You can get both from the figure: choose the error you can accept, then read off the field above which the short formula is good enough. The case here is a small magnet whose magnetization turns as one unit, with a field $B$ exactly perpendicular to its easy axis. Its anisotropy energy is $KV(\sin^2\theta+\kappa\sin^4\theta)$, where $V$ is the volume, $K$ the anisotropy energy density and $\theta$ the angle from the easy axis. The field unit is $B_K=2K/M_s$, with $M_s$ the magnetization.

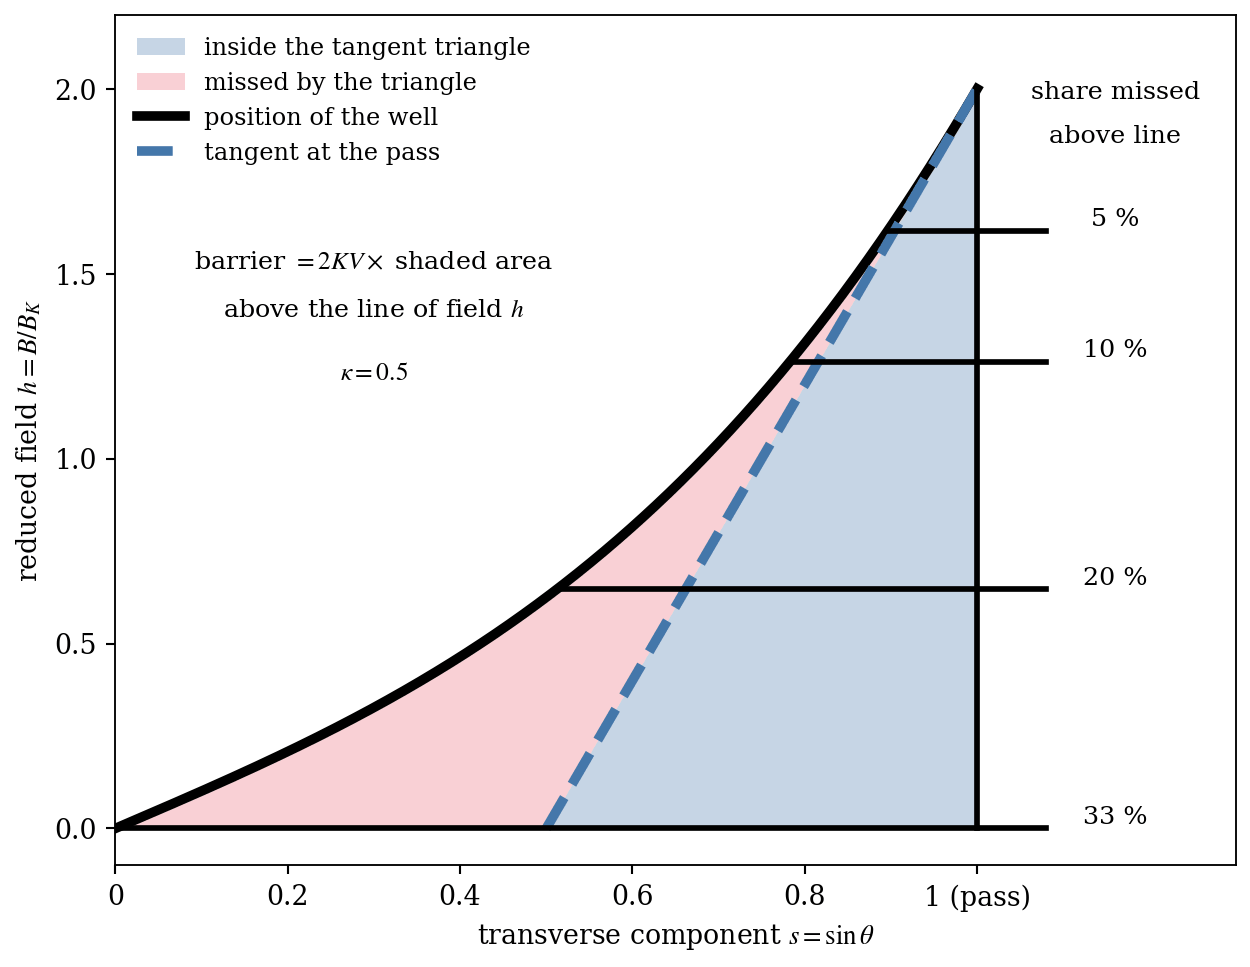

**Where the barrier is.** Draw a horizontal line at your field $h$. The height of the black curve above that line, times $2KV$, is the energy cost per unit of $s$ on the way from the well to the pass. The shaded area above your line therefore gives the barrier.

**The simple formula.** Keep only the blue triangle. The dashed line reaches the pass at $h=2$, and its rise divided by its run gives a slope of 4. A triangle of height $2-h$ then has base $(2-h)/4$, so

$$\Delta E\approx KV\,\frac{(2-h)^2}{4}.$$

The pink area is left out, so this estimate is always too low.

**The range.** For a barrier within 10 %, use the formula from $h\approx1.26$ up to 2, roughly the top third of the field range. If you need 5 %, take the height of the next line up as your lower limit. On any marked line you can also repair the estimate: divide it by one minus the share missed.

**If you need a time, be stricter.** While the barrier is several $k_BT$, the waiting time for thermal reversal grows roughly as $\exp(\Delta E/k_BT)$, so what counts is the missing energy in units of $k_BT$. Take $KV=50\,k_BT$ as an example:

- On the 10 % line, the triangle gives $6.8\,k_BT$ and the full area $7.6\,k_BT$. The predicted time is too short by a factor of about 2.
- On the 20 % line, put the height you read into the formula. You should get about $23\,k_BT$, while the full area gives about $28.6\,k_BT$. Now the time is too short by a factor of about 300.

Doubling the percentage error has turned a tolerable estimate into a useless one, because the barrier itself is also much larger at the lower field. For times in this example, I would use the formula only from the 10 % line up to $h\approx1.4$, where the barrier is down to about $5\,k_BT$. Below that window, take the full area. Above it, the exponential law itself becomes unreliable, however well you know the barrier. A larger $KV/k_BT$ pushes both limits up.

**Before you reuse these limits:** they belong to $\kappa=0.5$. The pink region exists because the black curve bends, and the bend comes from the fourth-order term. With $\kappa=0$ the curve is the straight line $h=s$, and its own tangent triangle gives $KV(1-h)^2$, exact from zero field to the threshold at $h=1$.